PROBLEM

Find the Born charge of Pb band by band in a model chain that has the lattice periods of tetragonal PbTiO₃.

The cell has a = 3.904 Å and c = 4.152 Å (compiled values for 300 K, listed by Wikipedia). One chain of orbitals runs along z through each cell cross-section a². Its cell holds three orthonormal orbitals:

A, O p-like, at z = c/2, on-site energy zero
B, Ti d-like, at z = 0, on-site energy Δ
C, a second O p-like orbital, at z = 0, on-site energy zero

The position operator is taken as diagonal in these orbitals. Let u be the common displacement of all Pb ions along +z. It enters through the hopping between A and its two B neighbours:

A to B at z = 0: t(1 + βu)
A to B at z = c: −t(1 − βu)
C to B in the same cell: s

The parameters are assumed: t = 1.5 eV, s = 1.2 eV, Δ = 3 eV, β = 0.4 Å⁻¹. A Pb ion, with the electrons that belong to it, is assumed to move rigidly with charge Z_ion e, where Z_ion = 2 and e > 0. The other ions are fixed and are assumed to carry a total charge Z_fix e per cell, where Z_fix = 2. Four independent electrons per cell fill the two lower bands of the chain, two per band state. The macroscopic electric field is zero.

(a) Find Z* = Z*_zz of Pb at u = 0, and the part that each occupied band contributes through its Wannier centre.
(b) Find the parts that linear response assigns to the same bands in the parallel-transport gauge.
(c) Find the term by which the two lists differ.
(d) Find the change of polarisation for u = 0.01 Å.

SOLUTION, AS COMMENTS IN THE MARGIN

[1] At “Z* = Z_ion − 2 Σₙ drₙ/du”: where do the sign and the factor of two come from?

Z* is the change of the cell's dipole moment per displacement of the Pb sublattice, divided by e, at zero macroscopic field. The ion contributes eZ_ion u. Each occupied band holds two electrons of charge −e, whose mean position is the centre rₙ of the band's Wannier function. The dipole moment is therefore

p = e[Z_ion u − 2 Σₙ rₙ(u)] + constant,

and its derivative is the quoted formula. The sum runs over occupied bands, n = 1 and 2 here. Band 3 is empty.

[2] At “the Wannier centre is a Berry phase”: which vectors, and which boundary condition?

Write a Bloch state as ψ = e^{ikz} uₖ(z). The Wannier function of the home cell is w = (c/2π) ∫ ψ dk over one period 2π/c, up to normalisation. In zw, replace z e^{ikz} by −i∂ₖe^{ikz} and integrate by parts. If ψ is periodic in k, the boundary term vanishes, and z acts on uₖ as i∂ₖ. Hence

rₙ = ⟨ i⟨n|∂ₖn⟩ ⟩,

where the outer brackets denote the average over k. Let the Bloch sums carry the phase e^{ikz_j} of each orbital's own position z_j. With a diagonal position operator, |n⟩ may then be read as the column of coefficients in these sums.

Periodicity of ψ demands that coefficient j acquire exp(−2πi z_j/c) when k grows by 2π/c. Here the coefficient of A changes sign, and those of B and C return to themselves.

[3] At “the sum over an isolated group is gauge invariant”: invariant in what sense?

Let a group of bands be separated by gaps from all others at every k. Mix its states by a unitary matrix U(k), periodic in k. The sum of the connections i⟨n|∂ₖn⟩ over the group then gains

i Tr(U†∂ₖU) = i ∂ₖ ln det U = −∂ₖ(arg det U).

Over one period arg det U changes by 2π times an integer, so the summed centre shifts by an integer number of periods c. If U also varies continuously with u, that integer cannot change. The derivative of the summed centre with respect to u is therefore the same in every such gauge. The argument covers the sum over the group and leaves the separate centres inside it free to depend on U.

[4] At “differentiate the Berry phase”: how do the other bands enter?

Differentiate rₙ with respect to u and integrate the term with ∂ₖ∂ᵤ by parts. Its boundary term vanishes, because the orbital positions are fixed and ⟨n|∂ᵤn⟩ is periodic in k. This leaves

drₙ/du = ⟨ 2 Im⟨∂ₖn|∂ᵤn⟩ ⟩.

Insert the complete set of bands m between the two derivatives. For m = n both factors are imaginary, their product is real, and the term drops out. For m ≠ n, differentiating H|n⟩ = Eₙ|n⟩ gives

⟨m|∂ᵤn⟩ = ⟨m|∂ᵤH|n⟩/(Eₙ − Eₘ),

and likewise for k. The result is a sum over pairs:

drₙ/du = Σ_{m≠n} ⟨Fₙₘ⟩,
Fₙₘ = 2 Im[⟨n|∂ₖH|m⟩⟨m|∂ᵤH|n⟩]/(Eₙ − Eₘ)².

Exchanging n and m replaces the bracket by its complex conjugate, so Fₘₙ = −Fₙₘ. The sum over m includes occupied bands as well as empty ones.

[5] At “use the parallel-transport gauge”: what has been removed?

In this gauge the first-order change of every occupied state is orthogonal to all occupied states. The share of band n is then

Lₙ = Σ_{m empty} ⟨Fₙₘ⟩.

The centre of the same band moves at the rate

Wₙ = drₙ/du = Lₙ + Σ_{m occupied, m≠n} ⟨Fₙₘ⟩.

In the total over all occupied bands, each occupied pair appears once as Fₙₘ and once as −Fₙₘ, so Σ Wₙ = Σ Lₙ. In the total over one group, pairs inside the group cancel in the same way, while pairs that join it to another occupied group remain. With two occupied bands, a single number K = ⟨F₁₂⟩ remains:

W₁ = L₁ + K,  W₂ = L₂ − K.

[6] At “the total does not depend on the gauge”: what about choices between the two?

Add to the first-order change of each occupied state a mixture Σₘ|m⟩Aₘₙ of occupied states. Orthonormality to first order requires A to be anti-Hermitian. The total then changes by the average of 2 Im Tr(BA), with Bₙₘ = ⟨∂ₖn|m⟩. Orthonormality at every k makes B anti-Hermitian too. The trace of a product of two anti-Hermitian matrices is real, so the total stays as it was.

The separate shares do move. Keeping a fraction x of the occupied–occupied part of |∂ᵤn⟩ gives L₁ + xK and L₂ − xK. The parallel-transport gauge is x = 0, and the eigenstates followed in u are x = 1. For K ≠ 0 the shares equal the motion of the two bands' Wannier centres at x = 1 and at no other x.

[7] At “diagonalise H(k)”: the chain in closed form.

Measure energies in units of t and set σ = s/t = 0.800, δ = Δ/t = 2.00, θ = kc/2 and η = βu. In the order A, B, C the Hamiltonian is t times the matrix with rows

(0, q, 0)
(q*, δ, σ)
(0, σ, 0)

The element q collects the two hops from A, each with its phase:

q = (1 + η)e^{−iθ} − (1 − η)e^{iθ} = 2η cos θ − 2i sin θ.

Let N = |q|² + σ² and S = √(δ²/4 + N). The energies in units of t are

ε₁ = δ/2 − S,  ε₂ = 0,  ε₃ = δ/2 + S.

With D₁ = N + ε₁² and D₃ = N + ε₃², the normalised eigenvectors are

|1⟩ = (q, ε₁, σ)/√D₁
|2⟩ = e^{−iθ}(σ, 0, −q*)/√N
|3⟩ = (q, ε₃, σ)/√D₃

Raising k by 2π/c raises θ by π and turns q into −q. The factor e^{−iθ} in |2⟩ then supplies the sign change that comment [2] demands.

Since N ≥ σ² > 0, the energies obey ε₁ < 0 < ε₃ at every k, and each band is an isolated group. At u = 0 the smallest N is σ², at θ = 0. There the gap between the two occupied bands takes its least value, 0.421 eV. The gap from band 2 to the empty band is also least there, at 3.42 eV.

[8] At “read off the centres”: the Wannier part of the answer.

Because ∂ₖ = (c/2)∂θ and Im(q*∂θq) = −4η, the connections average to

r₁ = 2cη⟨1/D₁⟩,
r₂ = c/2 − 2cη⟨1/N⟩.

The averages depend on η through η². At u = 0 their derivatives thus drop out, and

W₁ = 2cβ⟨1/D₁⟩,
W₂ = −2cβ⟨1/N⟩ = −2cβ/[σ√(σ² + 4)].

In the last step N = σ² + 4 sin²θ was averaged over θ from 0 to π. Completeness of the three bands gives 1/D₁ + 1/D₃ = 1/N, so the Born charge takes the form

Z* = Z_ion − 2(W₁ + W₂) = Z_ion + 4cβ⟨1/D₃⟩.

The units close: c in Å times β in Å⁻¹ is a pure number, cβ = 1.66, and the averages contain energy ratios.

[9] At “evaluate the linear-response sum”: the pair terms.

At u = 0 the matrix H/t depends on θ and η through q alone, with ∂θq = −2i cos θ and ∂ηq = 2 cos θ. Take the pair of bands 2 and 3. The two matrix elements multiply to

⟨2|∂θH|3⟩⟨3|∂ηH|2⟩/t² = −4iσ²ε₃² cos²θ/(N D₃).

Divide by (ε₂ − ε₃)² = ε₃², take twice the imaginary part, and restore the factor (c/2)β that converts θ and η back to k and u. The pair formula of comment [4] then gives

F₂₃ = −4cβσ² cos²θ/(N D₃).

Band 1 takes the place of band 3 in the same steps, and antisymmetry reverses the sign:

F₁₂ = +4cβσ² cos²θ/(N D₁).

For bands 1 and 3, D₁D₃ = 4NS² and S = (ε₃ − ε₁)/2 lead to

F₁₃ = −2cβδ sin²θ cos²θ/(N S³).

The shares are L₁ = ⟨F₁₃⟩ and L₂ = ⟨F₂₃⟩, and the exchange term is K = ⟨F₁₂⟩.

[10] At “list the contributions”: two lists, one total.

Multiplied by −2, the rates become contributions to Z*, in units of e:

Wannier centres (x = 1): band 1 gives −3.17, band 2 gives 3.86
Halfway gauge (x = 1/2): band 1 gives −1.51, band 2 gives 2.19
Parallel transport (x = 0): band 1 gives 0.161, band 2 gives 0.519

Each list adds up to 0.681. With the ion,

Z* = 2 + 0.681 = 2.68.

The occupied–occupied term is −2⟨F₁₂⟩ = −3.34 for band 1 and the opposite for band 2. It is larger in magnitude than the whole electronic part of Z*, and it reverses the sign of band 1's contribution. The negative Wannier entry says that the electrons of band 1 move along +z with the Pb ion. The positive parallel-transport entry for the same band does not describe the motion of its centre.

At “list the contributions”, the figure repeats the Wannier and parallel-transport lists for other values of the hopping s, with t = 1.5 eV, Δ = 3 eV, β = 0.4 Å⁻¹ and c = 4.152 Å held fixed at u = 0. As s falls and the gap between the two occupied bands narrows, the Wannier entries grow in opposite directions, while the parallel-transport entries stay small and positive.

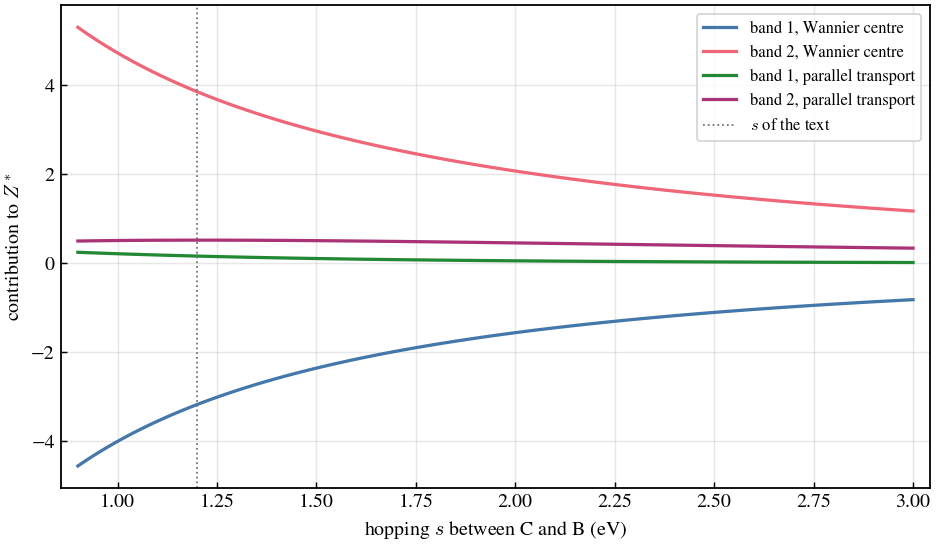

If bands 1 and 2 are counted as one group, both prescriptions assign the group the same 0.681. The disagreement exists between groups of occupied bands and disappears when all of them are merged.

[11] At “multiply by the displacement”: the check at finite u.

For u = 0.01 Å the full expressions of comment [8], with η = βu kept inside the averages, give the shifts

r₁(u) − r₁(0) = 0.0159 Å,
r₂(u) − r₂(0) = −0.0193 Å.

With the ion's own displacement, the change of polarisation is

ΔP = e{Z_ion u − 2[r₁(u) − r₁(0)] − 2[r₂(u) − r₂(0)]}/(a²c) = 0.00679 C/m².

The linear formula gives

ΔP = eZ*u/(a²c) = 0.00679 C/m²,

with a relative difference of 4 × 10⁻⁶. The shifts of the two centres reproduce the x = 1 list band by band, with relative differences of 6 × 10⁻⁵ for band 1 and 5 × 10⁻⁵ for band 2.

ANSWERS FOR THE MODEL CHAIN

(a) Z* = 2.68. The Wannier centres contribute −3.17 from band 1 and 3.86 from band 2, and the ion contributes 2.
(b) The parallel-transport gauge assigns 0.161 to band 1 and 0.519 to band 2.
(c) The Wannier entry minus the parallel-transport entry is −3.34 for band 1 and the opposite for band 2.
(d) ΔP = 0.00679 C/m² along +z.